SPIN-SPLITTER RATIO OF A MULTIDOMAIN ALTERMAGNET: SOLUTION KEY

PROBLEM

A thin film of a model d-wave altermagnet has one occupied band for each spin s = ±1. Its Néel vector has two opposite orientations, A and B. Measured from the band bottom, the energy is

E_s(k) = (ħ²/2m)(kx² + ky² + 2 d s η kx ky), |η| < 1,

with d = +1 in A and d = −1 in B. The spin axis is the same in both domains. Both spins have the same constant scattering time τ. There is no spin-orbit coupling, and the states are filled up to the Fermi energy E_F at zero temperature.

The domains are stripes. Their walls are parallel to y and run across the full width of the film. The walls have zero width and transmit both spins without a potential drop. Orientation A covers the fraction f of the film and B covers 1 − f. The end contacts drive a current along x. Ideal spin sinks along the two other edges hold both spins at the potential that belongs to a uniform field along x.

Conventions: e > 0 is the elementary charge, and J_s is the electrical sheet current density carried by spin s. The charge current is J_c = J_↑ + J_↓ along x. The spin current in charge units is J_sp = J_↑ − J_↓ along y, averaged over the length of the film. The spin-splitter ratio is the slope dJ_sp/dJ_c.

The following values were made for this exercise and rounded as data are. The number after ± is a standard uncertainty.

Fraction of A: f = (70 ± 1) percent; the remaining 30 percent is B.
Sheet resistance: R = (568 ± 6) Ω.
Total sheet density of electrons: n = (1.00 × 10¹⁴ ± 2 × 10¹²) cm⁻².
Change of density with Fermi energy: D = dn/dE_F = (3.86 × 10¹⁴ ± 8 × 10¹²) eV⁻¹ cm⁻².

Currents, in A/m:
J_c = 2: J_sp = 0.44
J_c = 4: J_sp = 0.81
J_c = 6: J_sp = 1.24
J_c = 8: J_sp = 1.64
J_c = 10: J_sp = 2.01
J_c = 12: J_sp = 2.45

Each J_sp reading has the standard uncertainty u_J = 0.02 A/m and contains the same unknown detector offset b. The errors of J_c are set to zero. All other errors are independent and have zero mean.

(a) Derive the current of each spin in one domain.
(b) Derive the spin-splitter ratio of the film.
(c) Find this ratio and the offset from the readings.
(d) Infer η and its uncertainty.
(e) Infer m, τ and E_F and their uncertainties.
(f) Find the two principal masses, with the correlation of m and η taken into account.
(g) How well must f be known for a relative uncertainty of 3 percent in η?

SOLUTION

(a) Current of one spin in one domain [5 marks]

In a weak uniform field E, the force on an electron is −eE. To first order in the field, the steady Boltzmann equation in the relaxation-time form reads

−(e/ħ) E·∇_k f₀ = −δf/τ,

so δf = (eτ/ħ) E·∇_k f₀. Here f₀ is the equilibrium occupation. With the velocity v = ∇_k E_s/ħ, the current is

J_i = −e ∫ d²k/(2π)² v_i δf.

Insert δf and integrate by parts. The boundary term vanishes because f₀ is zero at large k. This gives

J_i = e²τ n_s Σ_j W_ij E_j, W_ij = (1/ħ²) ∂²E_s/∂k_i∂k_j,

where n_s is the density of spin s. Differentiating the band energy twice gives

W_xx = W_yy = 1/m, W_xy = W_yx = d s η/m.

The densities follow from the Fermi line. With u = (kx + ky)/√2 and v = (kx − ky)/√2,

E_s = (ħ²/2m)[(1 + d s η)u² + (1 − d s η)v²].

For |η| < 1 the Fermi line is an ellipse of area 2πmE_F/[ħ²√(1 − η²)]. The area does not depend on s or d. Hence n_↑ = n_↓ = n/2 in both domains, and division of the area by (2π)² for each spin gives

n = mE_F/[πħ²√(1 − η²)].   (1)

With σ = ne²τ/m, the currents are

J_x,s = (σ/2)(E_x + d s η E_y),
J_y,s = (σ/2)(d s η E_x + E_y).   (2)

Marks: 2 for the Boltzmann step, 1 for W, 1 for the equal densities, 1 for (2).

(b) Ratio of the film [4 marks]

Try the same uniform field E_x for both spins in every stripe, with E_y = 0. Equation (2) then gives J_x,s = σE_x/2 for both spins and both orientations. The current normal to each wall is therefore continuous. Within a stripe, J_y,s does not depend on y, so the current of each spin has zero divergence. The potentials are continuous at the walls and agree with those set at the contacts and sinks.

This solution is unique. The difference of two solutions would have zero potential on the whole boundary and therefore zero total dissipation. The matrix W has the eigenvalues (1 ± η)/m, which are positive, so zero dissipation means zero field everywhere.

In one stripe, the transverse charge current cancels between the spins, while

J_y,↑ − J_y,↓ = d η σ E_x.

The longitudinal charge current is J_c = σE_x. A single domain A thus has the ratio η, and a single domain B has −η. Neither value contains E_F. The average over the stripes is

θ = fη − (1 − f)η = pη, p = 2f − 1.   (3)

The detector reads J_sp = b + θJ_c. Exchange of the two area fractions changes the sign of p and of θ, whereas n, D and R keep their values.

Marks: 2 for the continuity of the currents, 1 for the sign in B, 1 for (3).

(c) Slope and offset [4 marks]

Let bars denote means over the six readings. Minimising Σ(J_sp − b − θJ_c)² with respect to b and θ gives

θ = Σ(J_c − J̄_c)J_sp / S, S = Σ(J_c − J̄_c)²,
b = J̄_sp − θJ̄_c.

The slope is a linear combination of the readings with the weights (J_c − J̄_c)/S. The sum of the squared weights is 1/S, so

u(θ) = u_J/√S.

The mean J̄_sp has variance u_J²/6. Its covariance with θ is proportional to Σ(J_c − J̄_c) = 0. Therefore

u(b) = u_J √(1/6 + J̄_c²/S).

The data give

θ = 0.2007 ± 0.0024,
b = (0.027 ± 0.019) A/m.

The sum of squared residuals divided by u_J² is 3.62. Six readings and two fitted parameters leave four degrees of freedom, for which the expected value is 4. The sum lies below this value.

Marks: 2 for θ and b, 2 for the uncertainties. A line forced through the origin omits the offset and loses 1 mark.

(d) The splitting parameter η [5 marks]

Equation (3) gives η = θ/(2f − 1). With p = 0.40,

η = 0.502.

The derivatives are

∂η/∂θ = 1/p, ∂η/∂f = −2θ/p².

Since θ and f have independent errors, first-order propagation gives

u(η)² = [u(θ)/p]² + [2θu(f)/p²]²,   (4)

or, in relative form,

[u(η)/η]² = [u(θ)/θ]² + [2u(f)/p]².

The two terms under the square contribute

from the slope: 0.0060,
from the domain fraction: 0.025.

The domain fraction gives the larger part. The result is

η = 0.502 ± 0.026.

A finite shift tests the linear step. If f is replaced by f − u(f), η rises by 0.0264. If f is replaced by f + u(f), η falls by 0.0239. The linear value lies between these shifts: with ε = 2u(f)/p, the relative shifts are ε/(1 − ε) and ε/(1 + ε), and ε lies between them for 0 < ε < 1.

The condition |η| < 1 also sets a bound on the domain fraction. For positive θ and p it requires p > θ, hence

f > (1 + θ)/2 = 60.0 percent.

The whole interval f ± u(f) satisfies this bound at the fitted slope.

The conversion of the slope into η by η = θ/(2f − 1) is plotted against f, with θ held at the fitted value 0.2007, together with its linear approximation about f = 70 percent. The full curve steepens towards smaller f and reaches the bound η = 1 at f = 60.0 percent. It lies above the straight line on both sides of the measured f, so the linear step underestimates the rise of η and overestimates its fall.

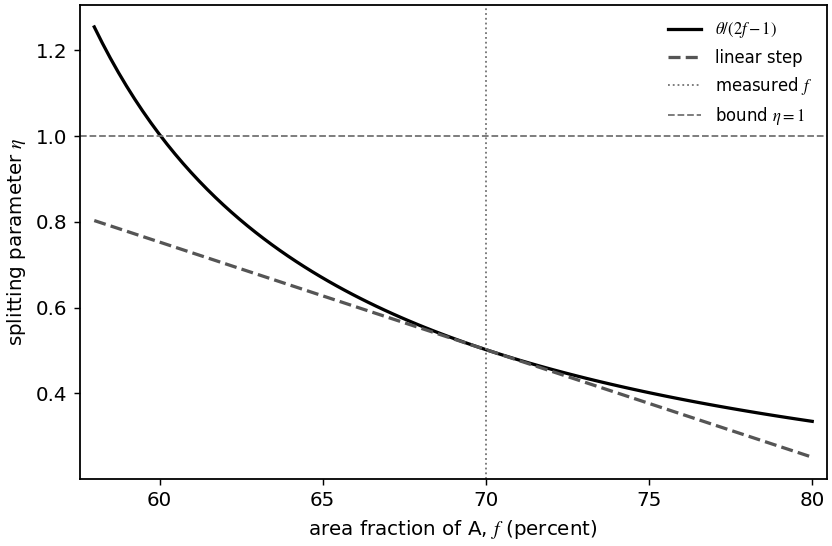

Marks: 1 for η, 2 for the derivatives, 1 for the uncertainty, 1 for the finite shift or the bound. Setting η = θ treats the film as a single domain and loses the mark for η.

(e) Mass, scattering time and Fermi energy [6 marks]

Differentiation of (1) with respect to E_F gives D = m/[πħ²√(1 − η²)]. Together with R = 1/σ = m/(ne²τ), the parameters are

m = πħ²D√(1 − η²),
τ = m/(ne²R),
E_F = n/D.

For the mass, take the logarithm and differentiate:

dm/m = dD/D − η dη/(1 − η²).   (5)

An overestimate of η therefore lowers the inferred mass. An overestimate of f lowers η and raises the mass. Since D and η come from independent data,

[u(m)/m]² = [u(D)/D]² + [ηu(η)/(1 − η²)]².

The first term corresponds to 2.1 percent and the second to 1.7 percent.

For the scattering time,

dτ/τ = dm/m − dn/n − dR/R.

The mass contains neither n nor R, so the three errors are independent:

[u(τ)/τ]² = [u(m)/m]² + [u(n)/n]² + [u(R)/R]².

For the Fermi energy,

[u(E_F)/E_F]² = [u(n)/n]² + [u(D)/D]².

With m_e the free-electron mass, the results are

m = (0.799 ± 0.022) m_e,
τ = (49.9 ± 1.8) fs,
E_F = (0.259 ± 0.007) eV.

The Fermi energy requires neither η nor f, so it is unaffected by an error in the domain fraction.

Marks: 1 for each parameter and 1 for each uncertainty.

(f) Principal masses and correlation [4 marks]

The form of the energy in u and v gives the principal masses

m₁ = m/(1 + η), m₂ = m/(1 − η).

For spin s = +1 in domain A, m₁ belongs to the direction kx = ky and m₂ to kx = −ky. The directions are exchanged for the other spin, and also in domain B.

The errors of m and η are correlated, because η was used to find m. Insert m = πħ²D√(1 − η²) before differentiating:

m₁ = πħ²D√[(1 − η)/(1 + η)],
m₂ = πħ²D√[(1 + η)/(1 − η)].

Then

dm₁/m₁ = dD/D − dη/(1 − η²),
dm₂/m₂ = dD/D + dη/(1 − η²).

Both masses have the same relative uncertainty,

r = √{[u(D)/D]² + [u(η)/(1 − η²)]²} = 4.0 percent.

The results are

m₁ = (0.532 ± 0.021) m_e,
m₂ = (1.60 ± 0.06) m_e.

If m and η were treated as independent, the relative uncertainties would come out as 3.2 percent for m₁ and 5.8 percent for m₂. The first is too small and the second too large. The reason is the missing covariance term, which for 0 < η < 1 is positive for m₁ and negative for m₂:

+2η(1 − η)u(η)²/(1 − η²)² for m₁,
−2η(1 + η)u(η)²/(1 − η²)² for m₂.

The product m₁m₂ = (πħ²D)² does not contain η. The error of η thus moves the two masses in opposite directions and leaves their geometric mean unchanged.

Marks: 1 for the masses, 2 for the correlated derivatives, 1 for the uncertainties.

(g) Required knowledge of the domain fraction [2 marks]

Let r_η be the allowed relative uncertainty of η. Solving the relative form of (4) for u(f) gives

u(f) ≤ (p/2)√{r_η² − [u(θ)/θ]²}.

A solution requires r_η > u(θ)/θ. The slope has a relative uncertainty of 1.2 percent, which is below the target of 3 percent. With the same current readings, the domain fraction must satisfy

u(f) ≤ 0.55 percentage points.

This is smaller than the uncertainty of f in the data. The target therefore requires a better determination of the domain fraction when the current readings are kept.

Marks: 1 for the formula, 1 for the value.